\section*{Question}

A wave $\psi(x)$ obeys $-\psi''+V\psi=E\psi$ on the whole real axis, with
\begin{equation}
V(x)=-\lambda(\lambda+1)a^2\,\mathrm{sech}^2(ax)+2B\tanh(ax),\qquad a>0 .
\end{equation}
Here $B$ and $\lambda(\lambda+1)$ are real, so that either $\lambda$ is real or $\lambda=-\tfrac12+i\nu$ with real $\nu$. Because $V$ is unchanged under $\lambda\to-1-\lambda$, real values are taken as $\lambda\ge-\tfrac12$. The asymptotic wave numbers are
\begin{equation}
k_1^2=E+2B\quad(x\to-\infty),\qquad k_2^2=E-2B\quad(x\to+\infty).
\end{equation}
For $E>2|B|$ both are taken positive. With the time factor $e^{-i\omega t}$, a wave incident from the left has the form
\begin{equation}
\psi\to e^{ik_1x}+r\,e^{-ik_1x}\ (x\to-\infty),\qquad \psi\to t\,e^{ik_2x}\ (x\to+\infty).
\end{equation}
The transmittance is the ratio of fluxes, $T=(k_2/k_1)|t|^2$.

(a) Show by the hypergeometric equation that
\begin{equation}
T=\frac{\sinh(\pi k_1/a)\,\sinh(\pi k_2/a)}{\sinh^2\!\left[\pi(k_1+k_2)/2a\right]+\sin^2(\pi\lambda)} .
\end{equation}
(b) Obtain the same result from analytic continuation around a singular point, without a connection formula.
(c) State what each route assumes.
(d) Find the bound levels and the result for the Eckart barrier.
(e) Apply the results to a graded oxynitride film.

\section*{(a) First derivation: hypergeometric connection}

\textbf{Change of variable.} Let
\begin{equation}
\xi=\frac{1-\tanh(ax)}{2}=\frac{1}{1+e^{2ax}} .
\end{equation}
Then $d\xi/dx=-2a\,\xi(1-\xi)$, $\mathrm{sech}^2(ax)=4\xi(1-\xi)$ and $\tanh(ax)=1-2\xi$. The right end is $\xi\to0$ with $\xi\simeq e^{-2ax}$, and the left end is $\xi\to1$ with $1-\xi\simeq e^{2ax}$. The constant and $\tanh$ terms combine to
\begin{equation}
E-2B(1-2\xi)=k_2^2(1-\xi)+k_1^2\,\xi .
\end{equation}
Define
\begin{equation}
\mu=-\frac{ik_2}{2a},\qquad \rho=-\frac{ik_1}{2a},\qquad \sigma=\mu+\rho .
\end{equation}
Division of the wave equation by $4a^2$ gives, with $D=\xi(1-\xi)$,
\begin{equation}
D\frac{d}{d\xi}\!\left(D\frac{d\psi}{d\xi}\right)+\left[-\mu^2(1-\xi)-\rho^2\xi+\lambda(\lambda+1)D\right]\psi=0 .
\end{equation}

\textbf{Removal of the end factors.} Put $\psi=gF$ with $g=\xi^{\mu}(1-\xi)^{\rho}$, and let $w=Dg'/g=\mu(1-\xi)-\rho\xi$, so that $w'=-\sigma$. Differentiation gives
\begin{equation}
D(D\psi')'=g\left[D^2F''+D(2w+1-2\xi)F'+(w^2-\sigma D)F\right].
\end{equation}
Two rearrangements are needed:
\begin{equation}
2w+1-2\xi=1+2\mu-(2\sigma+2)\xi,
\end{equation}
\begin{equation}
w^2-\mu^2(1-\xi)-\rho^2\xi=-\sigma^2D .
\end{equation}
After division by $gD$ the coefficient of $F$ is therefore
\begin{equation}
-\sigma^2-\sigma+\lambda(\lambda+1)=-(\sigma+\lambda+1)(\sigma-\lambda).
\end{equation}
This is the hypergeometric equation
\begin{equation}
\xi(1-\xi)F''+[c-(p+q+1)\xi]F'-pqF=0
\end{equation}
with
\begin{equation}
p=\sigma+\lambda+1,\qquad q=\sigma-\lambda,\qquad c=1+2\mu .
\end{equation}

\textbf{Choice of solution.} The solution $F={}_2F_1(p,q;c;\xi)$ equals 1 at $\xi=0$. Hence $\psi\to\xi^{\mu}=e^{ik_2x}$ on the right, which is a purely outgoing wave of unit amplitude.

\textbf{Continuation to the left end.} Here $c-p-q=-2\rho=ik_1/a$ is not an integer, so Gauss's connection formula gives, as $\xi\to1$,
\begin{equation}
F\to\frac{\Gamma(c)\Gamma(-2\rho)}{\Gamma(c-p)\Gamma(c-q)}+(1-\xi)^{-2\rho}\frac{\Gamma(c)\Gamma(2\rho)}{\Gamma(p)\Gamma(q)} .
\end{equation}
Multiplication by $(1-\xi)^{\rho}=e^{-ik_1x}$ turns the first term into the reflected wave and the second into the incident wave $e^{ik_1x}$. Division of the whole solution by the incident amplitude yields
\begin{equation}
t=\frac{\Gamma(1+\lambda+\sigma)\,\Gamma(\sigma-\lambda)}{\Gamma(1-ik_2/a)\,\Gamma(-ik_1/a)},
\end{equation}
\begin{equation}
r=\frac{\Gamma(ik_1/a)\,\Gamma(1+\lambda+\sigma)\,\Gamma(\sigma-\lambda)}{\Gamma(-ik_1/a)\,\Gamma(\mu-\rho-\lambda)\,\Gamma(1+\mu-\rho+\lambda)} .
\end{equation}

\textbf{Modulus.} Write $\sigma=-is$ with $s=(k_1+k_2)/2a$. The numbers $1+\lambda$ and $-\lambda$ are both real for real $\lambda$, and are complex conjugates for $\lambda=-\tfrac12+i\nu$. In either case the pair is closed under conjugation, and
\begin{equation}
|\Gamma(1+\lambda-is)\Gamma(-\lambda-is)|^2=\Gamma(1+\lambda-is)\Gamma(-\lambda+is)\,\Gamma(1+\lambda+is)\Gamma(-\lambda-is).
\end{equation}
The reflection formula $\Gamma(z)\Gamma(1-z)=\pi/\sin\pi z$, applied to each adjacent pair, gives
\begin{equation}
\frac{\pi^2}{\sin\pi(-\lambda+is)\,\sin\pi(-\lambda-is)}=\frac{\pi^2}{\sinh^2(\pi s)+\sin^2(\pi\lambda)} .
\end{equation}
The same formula gives the two factors in the denominator of $|t|^2$:
\begin{equation}
|\Gamma(1-ik_2/a)|^2=\frac{\pi k_2/a}{\sinh(\pi k_2/a)},\qquad
|\Gamma(-ik_1/a)|^2=\frac{\pi}{(k_1/a)\sinh(\pi k_1/a)} .
\end{equation}
Insertion into $T=(k_2/k_1)|t|^2$ cancels all factors $k_1$, $k_2$, $a$ and $\pi$ outside the hyperbolic functions and the sine. The stated transmittance follows.

\section*{(b) Second derivation: a closed path in the complex plane}

\textbf{Bases at the two ends.} With $u=e^{2ax}$ one has $\tanh(ax)=(u-1)/(u+1)$ and $\mathrm{sech}^2(ax)=4u/(1+u)^2$. Thus $V$ is analytic for $|u|<1$, and $u=0$ is a regular singular point with exponents $\pm ik_1/2a$. These do not differ by an integer. Frobenius' theorem provides two solutions for $\mathrm{Re}\,x<0$,
\begin{equation}
L_\pm(x)=e^{\pm ik_1x}g_\pm(e^{2ax}),\qquad g_\pm(0)=1,
\end{equation}
with $g_\pm$ analytic in the unit disk. The same argument in $1/u$ provides, for $\mathrm{Re}\,x>0$,
\begin{equation}
R_\pm(x)=e^{\pm ik_2x}h_\pm(e^{-2ax}),\qquad h_\pm(0)=1 .
\end{equation}
A shift by $i\pi/a$ leaves $g_\pm$ and $h_\pm$ unchanged. For the row vectors $L=(L_+,L_-)$ and $R=(R_+,R_-)$ this means
\begin{equation}
L(x+i\pi/a)=L(x)D_1,\qquad R(x+i\pi/a)=R(x)D_2,
\end{equation}
\begin{equation}
D_j=\mathrm{diag}\left(e^{-\pi k_j/a},\,e^{\pi k_j/a}\right).
\end{equation}

\textbf{Connection matrix and transmittance.} Along the real axis $L=RM$ with
\begin{equation}
M=\begin{pmatrix}\alpha&\beta'\\ \gamma&\delta\end{pmatrix},\qquad \Delta=\alpha\delta-\beta'\gamma .
\end{equation}
Since $V$ is real there, $L_-=L_+^*$ and $R_-=R_+^*$, so $\delta=\alpha^*$ and $\beta'=\gamma^*$. The Wronskians $-2ik_1$ of $L_+,L_-$ and $-2ik_2$ of $R_+,R_-$ give $\Delta=k_1/k_2$. The scattering solution $L_++rL_-$ has no $R_-$ part, hence $r=-\gamma/\delta$ and $t=\alpha+r\beta'=\Delta/\delta$. Therefore
\begin{equation}
T=\frac{k_2}{k_1}\frac{\Delta^2}{|\delta|^2}=\frac{\Delta}{\alpha\delta}.
\end{equation}

\textbf{The closed path.} The singular points of $V$ are $x=i\pi/2a+i\pi m/a$ with integer $m$. Take $\ell>0$ and the rectangle
\begin{equation}
-\ell\ \to\ \ell\ \to\ \ell+i\pi/a\ \to\ -\ell+i\pi/a\ \to\ -\ell ,
\end{equation}
which encloses $x_0=i\pi/2a$ alone, counterclockwise. The continuation of $L$ proceeds as follows.
\begin{enumerate}
\item The lower side turns $L(x)$ into $R(x)M$.
\item On the right side $R(x)M=R(x-i\pi/a)D_2M$.
\item $V$ has period $i\pi/a$, so the upper side uses the same connection matrix, $R(x-i\pi/a)=L(x-i\pi/a)M^{-1}$.
\item On the left side $L(x-i\pi/a)=L(x)D_1^{-1}$.
\end{enumerate}
One circuit thus maps $L$ to $LW$ with
\begin{equation}
W=D_1^{-1}M^{-1}D_2M .
\end{equation}

\textbf{Trace from the local exponents.} Near $x_0$ put $x=x_0+\epsilon$. Then $\cosh(ax)=i\sinh(a\epsilon)$, and
\begin{equation}
V=\frac{\lambda(\lambda+1)}{\epsilon^2}+O(1/\epsilon).
\end{equation}
The exponents of $\psi\sim\epsilon^{\tau}$ satisfy $\tau(\tau-1)=\lambda(\lambda+1)$, so $\tau=\lambda+1$ or $\tau=-\lambda$. The eigenvalues of the circuit matrix are $e^{2\pi i\tau}$, whether or not a logarithm occurs. Hence
\begin{equation}
\mathrm{tr}\,W=2\cos(2\pi\lambda).
\end{equation}

\textbf{Trace from the ends.} Let $P=\alpha\delta/\Delta=1/T$, so that $\beta'\gamma/\Delta=P-1$. Multiplication of the four matrices gives
\begin{equation}
\mathrm{tr}\,W=2P\cosh\frac{\pi(k_1-k_2)}{a}-2(P-1)\cosh\frac{\pi(k_1+k_2)}{a}.
\end{equation}
Equating the traces and solving for $P$,
\begin{equation}
P=\frac{\cosh[\pi(k_1+k_2)/a]-\cos(2\pi\lambda)}{\cosh[\pi(k_1+k_2)/a]-\cosh[\pi(k_1-k_2)/a]} .
\end{equation}
The numerator is $2\sinh^2[\pi(k_1+k_2)/2a]+2\sin^2(\pi\lambda)$, and the denominator is $2\sinh(\pi k_1/a)\sinh(\pi k_2/a)$. The inverse of $P$ is the transmittance of part (a).

\section*{(c) What each route assumes}

\textbf{Common premises.} Both channels are open, $k_1>0$ and $k_2>0$, and $V$ is real on the real axis. The second premise makes $\lambda(\lambda+1)$ and $B$ real.

\textbf{First route.} It assumes that the equation reduces to the hypergeometric one, and it uses Gauss's connection formula and the reflection formula of the Gamma function. It yields the complex amplitudes $t$ and $r$, including their phases.

\textbf{Second route.} It assumes that $V$ has the period $i\pi/a$, that it is analytic in $e^{2ax}$ and in $e^{-2ax}$ at the respective ends, and that one regular singular point lies in each period strip. It uses Frobenius' theorem, the Wronskian and the local exponents. No Gamma function enters. It yields $|t|$ without the phase.

\section*{(d) Bound levels and the Eckart barrier}

\textbf{Poles of the amplitude.} A bound state must decay at both ends, so put $k_j=i\kappa_j$ with $\kappa_j>0$. The solution of part (a) becomes $e^{-\kappa_2x}$ on the right. Its growing part $e^{-\kappa_1x}$ on the left has the coefficient
\begin{equation}
\frac1t=\frac{\Gamma(1+\kappa_2/a)\,\Gamma(\kappa_1/a)}{\Gamma(1+\lambda+S)\,\Gamma(S-\lambda)},\qquad S=\frac{\kappa_1+\kappa_2}{2a}.
\end{equation}
For real $\lambda\ge-\tfrac12$ the argument $1+\lambda+S$ is positive. The coefficient vanishes when $S-\lambda=-n$ with $n=0,1,2,\dots$, that is
\begin{equation}
\kappa_1+\kappa_2=2a(\lambda-n).
\end{equation}
At these values $q=-n$, $F$ is a polynomial, and $\psi$ decays at both ends.

The zeros of the denominator of $T$ alone do not make this selection. The continued denominator of $T$ is $\sin^2(\pi\lambda)-\sin^2(\pi S)$, which vanishes at every $S=m\pm\lambda$ with integer $m$.

\textbf{Energies.} From $\kappa_2^2-\kappa_1^2=4B$ and the sum above,
\begin{equation}
\kappa_{2,1}=a(\lambda-n)\pm\frac{B}{a(\lambda-n)} .
\end{equation}
Since $E=-(\kappa_1^2+\kappa_2^2)/2$, the Rosen--Morse II levels are
\begin{equation}
E_n=-a^2(\lambda-n)^2-\frac{B^2}{a^2(\lambda-n)^2}.
\end{equation}
Positivity of both $\kappa_j$ requires $\lambda-n>0$ and $a^2(\lambda-n)^2>|B|$.

\textbf{Barrier.} For $\lambda=-\tfrac12+i\nu$ one has $\lambda(\lambda+1)=-(\nu^2+\tfrac14)$, so the $\mathrm{sech}^2$ term is repulsive with coefficient $(\nu^2+\tfrac14)a^2$. Because $\sin^2(\pi\lambda)=\cosh^2(\pi\nu)$,
\begin{equation}
T=\frac{\sinh(\pi k_1/a)\sinh(\pi k_2/a)}{\sinh^2[\pi(k_1+k_2)/2a]+\cosh^2(\pi\nu)} .
\end{equation}
A repulsive coefficient $U$ with $0<U<a^2/4$ belongs to real $\lambda$ between $-\tfrac12$ and 0, and there the formula with $\sin^2(\pi\lambda)$ applies.

The replacement of $\sin^2(\pi\lambda)$ by $\cosh^2(\pi\nu)$ in the transmittance is illustrated by plotting $T$ against $k_1/a$ at the fixed ratio $k_2/k_1=2$. For integer $\lambda$ the transmittance stays finite as $k_1\to0$, whereas in the other three cases it falls to zero. A larger $\nu$ moves the rise of $T$ to larger wave numbers, and all curves approach full transmission at the right.

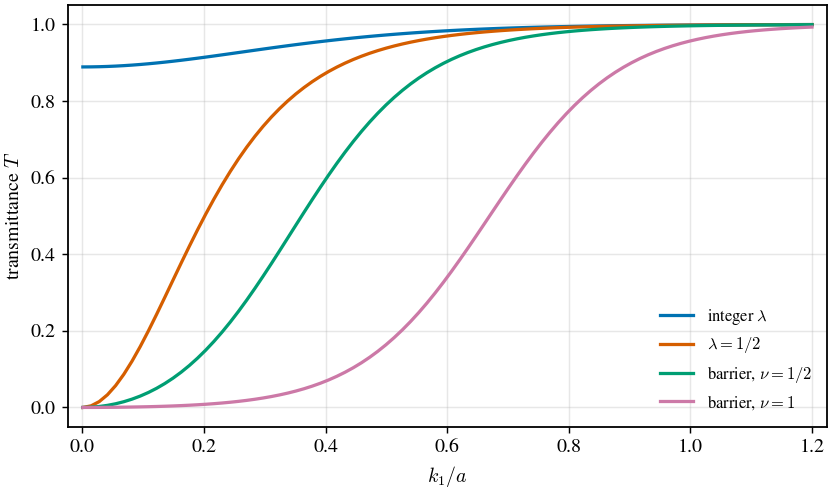

\section*{(e) Asymmetric graded oxynitride film}

\textbf{Model.} A lossless, isotropic, nonmagnetic silicon oxynitride film has the assumed profile
\begin{equation}
n^2(x)=\frac{n_1^2+n_2^2}{2}+\frac{n_2^2-n_1^2}{2}\tanh(ax)+G\,\mathrm{sech}^2(ax).
\end{equation}
The assumed parameters are $n_1=1.5$, $n_2=1.6$, $G=0.6$ and $1/a=200$ nm. The vacuum wavelength is 633 nm, and $k_0$ is the vacuum wave number. The electric field points along $y$ and varies as $\psi(x)e^{i(\beta z-\omega t)}$. Maxwell's equations then give
\begin{equation}
\psi''+\left[k_0^2n^2(x)-\beta^2\right]\psi=0 .
\end{equation}

\textbf{Identification.} Comparison with the wave equation of the question gives
\begin{equation}
E=\frac{k_0^2(n_1^2+n_2^2)}{2}-\beta^2,\quad B=-\frac{k_0^2(n_2^2-n_1^2)}{4},\quad \lambda(\lambda+1)=\frac{k_0^2G}{a^2},
\end{equation}
and $k_j^2=k_0^2n_j^2-\beta^2$. For the model film $\lambda=1.12$ and $B/a^2=-0.305$.

\textbf{Transmittance.} For a wave incident from the left with $\beta/k_0=1.49$, the scaled wave numbers are $k_1/a=0.343$ and $k_2/a=1.16$. The result is $T=0.896$, and flux conservation gives the reflectance $1-T=0.104$.

\textbf{Guided mode.} The condition $\lambda-n>\sqrt{|B|}/a=0.553$ is met for $n=0$ and fails for $n=1$, so the model film guides one mode of this polarization. Its propagation constant follows from $E_0$:
\begin{equation}
\frac{\beta_0^2}{k_0^2}=\frac{n_1^2+n_2^2}{2}+\frac{1}{k_0^2}\left(a^2\lambda^2+\frac{B^2}{a^2\lambda^2}\right).
\end{equation}
This gives $\beta_0/k_0=1.655$, which exceeds both $n_1$ and $n_2$, so the field decays on both sides of the film.